# Margin comments on the split step of self-consistent field theory

A Gaussian chain of $N$ segments with statistical length $a$ lies in a field $w(x)$, an energy per segment in units of $k_BT$. The field depends on the coordinate $x$ across a trench $0\le x\le L$ with reflecting walls. The chain propagator obeys

$$\partial_s q=\frac{a^2}{6}\,\partial_x^2q-wq,\qquad q(x,0)=1,\qquad \partial_xq=0\ \text{ at }x=0,L .$$

The split step advances it along the contour by $\Delta s$ with the operator

$$e^{-w\Delta s/2}\;e^{\Delta s\,a^2\partial_x^2/6}\;e^{-w\Delta s/2}.$$

The statement to be proved is this: *for smooth fields the step has a local error of order $\Delta s^3$, set by nested commutators, and hence a global error of order $\Delta s^2$ at fixed chain length.* Each problem stands beside one phrase of the statement or of its use.

**Conventions.** Put $R_g=a\sqrt{N/6}$, $y=x/R_g$, $\ell=L/R_g$, $t=s/N$ and $W=Nw$. The chain is cut into $n$ steps of length $h=\Delta s/N=1/n$. A prime means $\partial_y$, angle brackets mean the average over $0\le y\le\ell$, and $\|v\|^2=\langle v^2\rangle$. With $A=\partial_y^2$ and $B=-W$ the equation reads $\partial_tq=(A+B)q$. The unsplit and the split step are

$$U_h=e^{h(A+B)},\qquad S_h=e^{hB/2}e^{hA}e^{hB/2}.$$

An error is the split value minus the unsplit value, and $[A,B]=AB-BA$.

## Problem 1. Beside "smooth"

*Find a class of functions on which both steps can be expanded in powers of $h$.*

**Solution.** Call a function smooth if its continuation by mirror reflection in the walls is infinitely differentiable. The continuation has period $2\ell$, and all its odd derivatives vanish at the walls. Such a function is a series in $\cos ky$, with $k$ a whole multiple of $\pi/\ell$, whose coefficients fall faster than any power of $k$.

The operator $A$ multiplies each coefficient by $-k^2$, and $e^{hA}$ multiplies it by $e^{-k^2h}$. Both keep the class for $h\ge0$. If $W$ is smooth, so do $B$ and $e^{hB/2}$. So does $U_h$, by the regularity theorem for linear parabolic equations with smooth periodic coefficients. For smooth $v$, Taylor's theorem therefore applies to $S_hv$ and $U_hv$ at $h=0$, with remainders bounded by finitely many derivatives of $v$ and $W$.

The condition at the walls is part of the premise. There $(Wq)'=W'q$, so a field with nonzero wall slope would make $Bq$ violate the reflecting condition on which $A$ is defined. From here on every field is smooth in the sense just given.

## Problem 2. Beside "local error"

*Expand $S_h-U_h$ through third order.*

**Solution.** Multiply the three exponential series and keep the order of the factors. The coefficient of $h$ is $A+B$. The coefficient of $h^2$ is

$$\tfrac12A^2+\tfrac12(AB+BA)+\tfrac12B^2=\tfrac12(A+B)^2 .$$

Both agree with $U_h$. Halving the field factor is what gives $AB$ and $BA$ equal weight; the product $e^{hA}e^{hB}$ would leave the error $\tfrac12h^2[A,B]$.

At third order, $U_h$ gives each of the eight products of three factors the weight $1/6$.

| Product | Weight in $S_h$ | Weight in $S_h-U_h$ |
|---|---|---|
| $A^3$, $B^3$ | $1/6$ | $0$ |
| $A^2B$, $BA^2$ | $1/4$ | $1/12$ |
| $ABA$ | $0$ | $-1/6$ |
| $B^2A$, $AB^2$ | $1/8$ | $-1/24$ |
| $BAB$ | $1/4$ | $1/12$ |

Since $[A,[A,B]]=A^2B-2ABA+BA^2$, and likewise with the letters exchanged, the last column collects into

$$(S_h-U_h)v=h^3Ev+O(h^4),\qquad E=\tfrac1{12}[A,[A,B]]-\tfrac1{24}[B,[B,A]].\tag{1}$$

## Problem 3. Beside "nested commutators"

*Write $E$ as a differential operator.*

**Solution.** The product rule gives $[A,B]v=-W''v-2W'v'$. A second commutation gives

$$[A,[A,B]]v=-W''''v-4W'''v'-4W''v'',\qquad [B,[B,A]]v=2W'^2v .$$

Insert these in (1) and combine the terms that contain derivatives of $v$:

$$Ev=-\tfrac1{12}\Big[\big(W''''+W'^2\big)v+4\,(W''v')'\Big].\tag{2}$$

In the original variables, with $D=a^2/6$ and subscripts for derivatives, the leading error of one step is

$$-\frac{\Delta s^3}{12}\Big[\big(D^2w_{xxxx}+Dw_x^2\big)v+4D^2(w_{xx}v_x)_x\Big].$$

Every term contains a derivative of the field. Adding a constant to the field leaves $E$ unchanged, and in a uniform field $A$ and $B$ commute, so that $S_h=U_h$.

## Problem 4. Beside "hence" and "fixed chain length"

*Bound the error after $n$ steps for a diblock chain, with $W=W_1$ for $t<t_J$ and $W=W_2$ for $t>t_J$. Let the junction $t_J$ be one of the nodes $t_j=jh$.*

**Solution.** Adding local errors requires a bound on their growth in later steps. Let $\mu$ be the largest value of $|W_1|$ and $|W_2|$. The cosines are orthogonal and $e^{-k^2h}\le1$, so $e^{hA}$ does not increase the norm. Each half step in the field multiplies the norm by at most $e^{\mu h/2}$. Thus $\|S_hv\|\le e^{\mu h}\|v\|$.

Let $q_j$ be the split propagator and $e_j=q_j-q(t_j)$ its error. Then $e_0=0$ and

$$e_{j+1}=S_he_j+d_j,\qquad d_j=(S_h-U_h)\,q(t_j),\tag{3}$$

where each step uses the field of its own block. The derivatives of $q$ are bounded on each block, so (1) gives $\|d_j\|\le Ch^3$ with $C$ independent of $h$ and $j$. There are at most $n$ defects, each amplified by at most $e^{\mu nh}=e^\mu$:

$$\|e_j\|\le n\,e^\mu Ch^3=Ce^\mu\Big(\frac{\Delta s}{N}\Big)^2.\tag{4}$$

This is the global second-order error. The constants $C$ and $\mu=N\max|w|$ depend on the chain length, so the limit in (4) is $\Delta s\to0$ with $N$, $a$, $L$ and $w$ held fixed.

The position of the junction matters as well. Suppose a fraction $\theta$ of one step belongs to block 2, but the whole step is taken with $W_1$. The first-order terms then no longer cancel, and that step has the defect $\theta h\,(W_2-W_1)q+O(h^2)$. Placing the junction on a node removes it.

## Problem 5. Beside "global error"

*Find the coefficient of $h^2$ in the logarithm of the chain partition function $Q=\langle q(1)\rangle$, and find the densities that belong to the split scheme.*

**Solution.** Define the backward propagator by $-\partial_tq^\dagger=(A+B)q^\dagger$ and $q^\dagger(1)=1$. Let $q_j^\dagger$ be its split version and put $Q_h=\langle q_n\rangle$. With reflecting walls $A$ is symmetric, and so is $S_h$. In the solution of (3), the steps that follow a defect can therefore be moved onto the constant function 1:

$$Q_h-Q=\sum_{j=0}^{n-1}\langle q^\dagger_{j+1}d_j\rangle=h^2\int_0^1\langle q^\dagger Eq\rangle\,dt+O(h^3).$$

The second equality uses (1), the bound (4) for $q^\dagger$, and one factor $h$ to turn the sum into an integral. Insert (2) and integrate its last term by parts; the wall terms vanish because $q'=0$ there. The result is

$$\ln Q_h-\ln Q=Kh^2+O(h^3),$$

$$K=-\frac1{12Q}\int_0^1\Big\langle\big(W''''+W'^2\big)qq^\dagger-4W''q'\,(q^\dagger)'\Big\rangle\,dt.\tag{5}$$

By first-order perturbation theory, $K$ is also $d\ln Q/d\eta$ at $\eta=0$ for the generator $A+B+\eta E$.

The volume fractions of the blocks are defined by $\delta\ln Q=-\langle\phi_1\delta W_1+\phi_2\delta W_2\rangle$. In $Q_h$, varying a half-step factor brings down $-h\,\delta W/2$ at its node. An interior node of a block has two such factors and an end node has one, so

$$\phi_1=\frac h{Q_h}\sum_{j=0}^{nt_J}c_j\,q_jq_j^\dagger ,$$

with $c_j=1/2$ at the two ends and $c_j=1$ between them. The same holds for block 2. This is the trapezoidal rule for $Q^{-1}\int qq^\dagger dt$ over the block. The rule and the propagators both have second-order errors, so the mean absolute error of the densities is $O(h^2)$.

## Problem 6. Beside "of order $\Delta s^2$"

*Equation (4) is an upper bound. Show that the order is attained. Take $t_J=1/2$, $n=2m$ and $W_i=\varepsilon_i\cos ky$ with $k>0$, and work to second order in the amplitudes.*

**Solution.** The operator $e^{hA}$ is the transition kernel of reflected Brownian motion. Hence $Q_h$ is the average, over paths with a uniformly distributed start, of $e^{-X}$, where $X$ is the trapezoidal sum of the field along the path. The mean of $X$ is zero, so $\ln Q_h$ is half its variance to this order.

Put $\kappa=k^2$. Because $\cos ky$ is an eigenfunction of $A$, its values at contour positions $t$ and $t'$ have the correlation $\tfrac12e^{-\kappa|t-t'|}$. Therefore

$$\ln Q_h=\tfrac14\big[G_{11}(\varepsilon_1^2+\varepsilon_2^2)+2G_{12}\,\varepsilon_1\varepsilon_2\big],\tag{6}$$

where $G_{11}$ and $G_{12}$ are the double trapezoidal sums of $e^{-\kappa|t-t'|}$ within one block and between the blocks.

Let $r=e^{-\kappa h}$. A step paired with itself contributes $h^2(1+r)/2$. Two distinct steps with $l$ whole steps between them contribute $h^2(1+r)^2r^l/4$. With

$$p=1-r^m=1-e^{-\kappa/2},\qquad u=\frac{h(1+r)}{2(1-r)}=\frac h2\coth\frac{\kappa h}2 ,$$

the geometric sums are

$$G_{11}=\frac{mh^2(1+r)}2+\frac{h^2(1+r)^2}2\sum_{l=0}^{m-2}(m-1-l)\,r^l=u-2pu^2,$$

$$G_{12}=\frac{h^2(1+r)^2}4\Big(\sum_{l=0}^{m-1}r^l\Big)^2=p^2u^2 .$$

For opposite fields, $\varepsilon_1=-\varepsilon_2=\varepsilon$, equation (6) becomes $\ln Q_h=\tfrac12\varepsilon^2G_h$ with

$$G_h=G_{11}-G_{12}=u-p(2+p)\,u^2.\tag{7}$$

The step length enters through $u=1/\kappa+\kappa h^2/12+O(h^4)$. Thus $G_h=G+\gamma h^2+O(h^4)$, where

$$G=\frac1\kappa-\frac{p(2+p)}{\kappa^2},\qquad \gamma=\frac{\kappa-2p(2+p)}{12}.\tag{8}$$

In this field $K=\varepsilon^2\gamma/2$, and the order two is attained whenever $\gamma\ne0$.

The expansion of $u$ is one in $\kappa h$, taken at fixed wavenumber. If instead $\kappa\to\infty$ at fixed $h$, then $G\to0$ while $G_h\to h/2-3h^2/4$. 

The coefficient $G_h$ of (7) is plotted against $\kappa$ for $n=8$, 32 and 128 steps, together with the unsplit $G$ of (8). Each split curve follows $G$ while $\kappa h$ is small, leaves it where $\kappa h$ is of order one, and levels off at $h/2-3h^2/4$, whereas $G$ goes on falling as $1/\kappa$. A shorter step moves the departure to higher wavenumbers but does not remove it, so the second order is not uniform in $\kappa$.

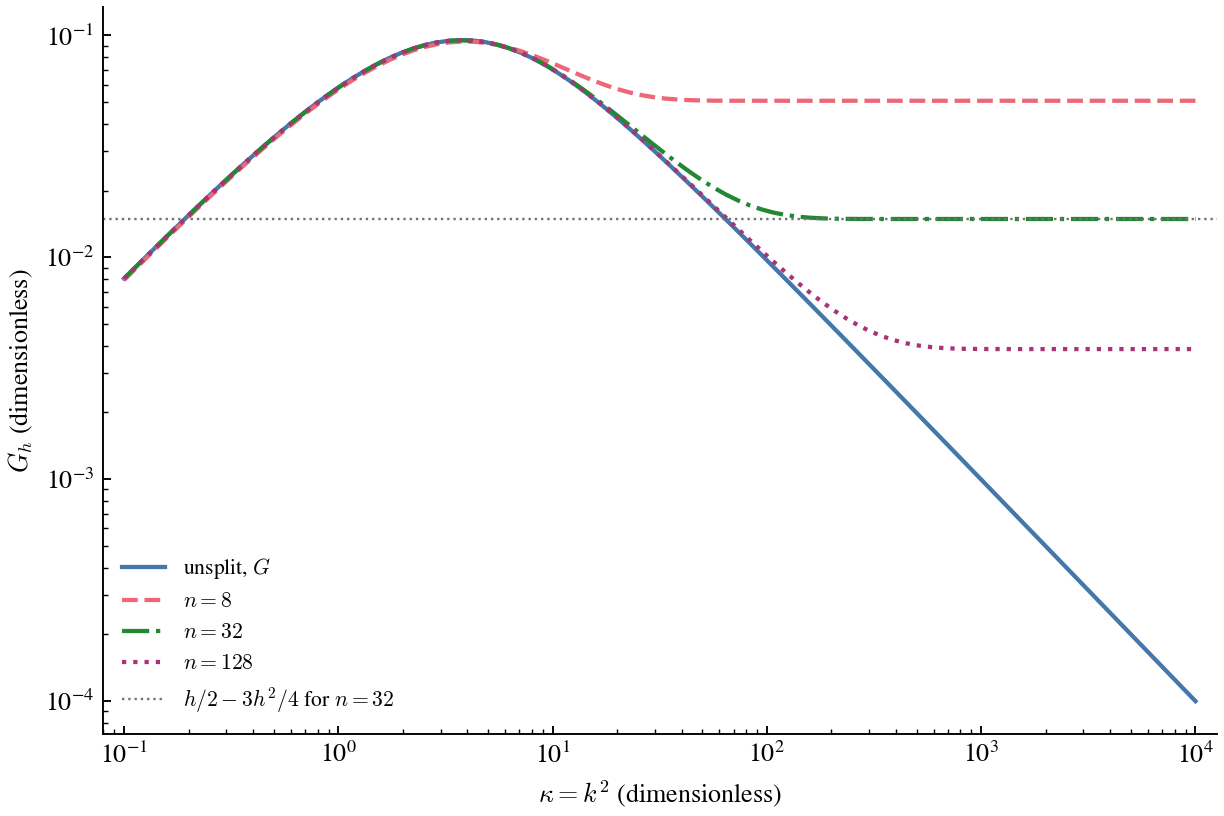

## Problem 7. Beside "self-consistent"

*Let the fields adjust to the densities. Find the step error of the linear response of the symmetric diblock melt to a wall field $H(y)$.*

**Solution.** Take an incompressible melt with equal segment volumes, Flory–Huggins parameter $\chi$ and pressure field $\xi$:

$$W_1=\chi N\phi_2+H+\xi,\qquad W_2=\chi N\phi_1-H+\xi,\qquad \phi_1+\phi_2=1 .$$

Linearise about $\phi_1=\phi_2=1/2$. The cosines decouple, and uniform parts of the fields cancel from the densities. Differentiating (6) gives the cosine amplitude $-(G_{11}\varepsilon_1+G_{12}\varepsilon_2)$ for $\phi_1$, and the same with the amplitudes exchanged for $\phi_2$. Incompressibility then requires $\varepsilon_1=-\varepsilon_2=\varepsilon$, and the composition $\psi=\phi_1-\phi_2$ has the amplitude $\psi_k=-2G_h\varepsilon$.

The difference of the two field equations gives $\varepsilon=H_k-\chi N\psi_k/2$, where $H_k$ is the cosine amplitude of $H$. Assume $\chi NG<1$ for every cosine, so that the unsplit response is finite and opposes $H_k$. Solving for $\psi_k$ and expanding with (8) gives

$$\psi_k=-\frac{2G_hH_k}{1-\chi NG_h}=-2H_k\left[\frac{G}{1-\chi NG}+\frac{\gamma h^2}{(1-\chi NG)^2}+O(h^4)\right].\tag{9}$$

The self-consistent response keeps the second order. Its relative error is the fixed-field value $\gamma h^2/G$ multiplied by $1/(1-\chi NG)$, a factor that diverges at the spinodal $\chi NG=1$.

## Problem 8. Beside "PS-b-PMMA in a trench"

*Model a symmetric PS-b-PMMA chain with PMMA as block 1. Assume* $N=$ 600 *and a common segment length* $a=$ 0.7 *nm. The trench is* 45 *nm wide. Assume that both walls attract block 1 through*

$$H(y)=-\Lambda\cos^8(\pi y/\ell).$$

*(a) Test (5) in prescribed lamellar fields $W_1=-W_2=H-V_0\cos(4\pi y/\ell)$, with the assumed amplitudes* $\Lambda=$ 4 *and* $V_0=$ 6*.*

*(b) For an assumed* $\chi N=$ 9*, find the self-consistent wall response $R=d\psi(0)/d\Lambda$ at $\Lambda=0$. Choose $n$ so that its relative error is below* 0.001*.*

**Solution.** All numbers that follow are those of the model. The lengths are $R_g=$ 7 nm and $\ell=$ 6.43. The wall field is a finite cosine series,

$$H=-\Lambda\Big[\frac{35}{128}+\sum_{j=1}^4b_j\cos\frac{2\pi jy}\ell\Big],\qquad (b_1,b_2,b_3,b_4)=\frac{(56,\,28,\,8,\,1)}{128},$$

so it is smooth in the sense of Problem 1. An even $n$ puts the junction on a node.

**(a)** The fields are symmetric about the centre of the trench. Represent half the trench by 12 midpoints and the 12 cosines $\cos(2\pi jy/\ell)$, $j=0,\dots,11$. Use this grid for both the split and the unsplit propagation, so that their difference is the contour error.

Matrix exponentials of $A+B$ for the two blocks give $\ln Q=$ 2.1646. Equation (5), evaluated as the derivative with respect to $\eta$ with the operator (2), gives $K=$ −2.308. The split steps give:

| $n$ | $\Delta s$ in segments | $\ln Q_h-\ln Q$ | $(\ln Q_h-\ln Q)/h^2$ |
|---|---|---|---|
| 16 | 37.5 | −0.00924 | −2.365 |
| 32 | 18.8 | −0.00227 | −2.323 |
| 64 | 9.38 | −5.64 × 10⁻⁴ | −2.312 |
| 128 | 4.69 | −1.41 × 10⁻⁴ | −2.309 |

The last entry agrees with $K$ to within one per cent. The last halving of the step divides the error by 4.005, against the limiting value 4 of a second-order scheme.

**(b)** The maximum of $G$ over $\kappa$ corresponds to $1/G=$ 10.49. This exceeds the assumed $\chi N$, so the premise of Problem 7 holds. The wall field drives four cosines, with $\kappa_j=(2\pi j/\ell)^2$. Summing (9) at $y=0$ gives

$$R_h=\sum_{j=1}^4\frac{2b_jG_h(\kappa_j)}{1-\chi NG_h(\kappa_j)},\qquad \frac{R_h}R-1=\beta h^2+O(h^4),$$

$$\beta=\frac1R\sum_{j=1}^4\frac{2b_j\gamma(\kappa_j)}{\big[1-\chi NG(\kappa_j)\big]^2},$$

where $R$ is $R_h$ with $G$ in place of $G_h$. The values are $R=$ 0.4254 and $\beta=$ −4.207. The cosine $j=2$, with a period of 22.5 nm, has the largest of the four amplification factors $1/(1-\chi NG)$, namely 7.02. The closed form (7) gives:

| $n$ | $R_h/R-1$ | $(R_h/R-1)/h^2$ |
|---|---|---|
| 16 | −0.0162 | −4.158 |
| 32 | −0.00410 | −4.195 |
| 64 | −0.00103 | −4.204 |
| 128 | −2.57 × 10⁻⁴ | −4.206 |

Since $R>0$ and $\beta<0$, the split step underestimates the enrichment of the PMMA block at the wall at leading order.

For a tolerance $\tau$ on the relative error, the leading term requires $n\ge\sqrt{|\beta|/\tau}$, which here is 64.9. The next even number is $n=$ 66, a step of $\Delta s=$ 9.09 segments. At this step the closed form gives a relative error of magnitude 9.65 × 10⁻⁴, below the required 0.001.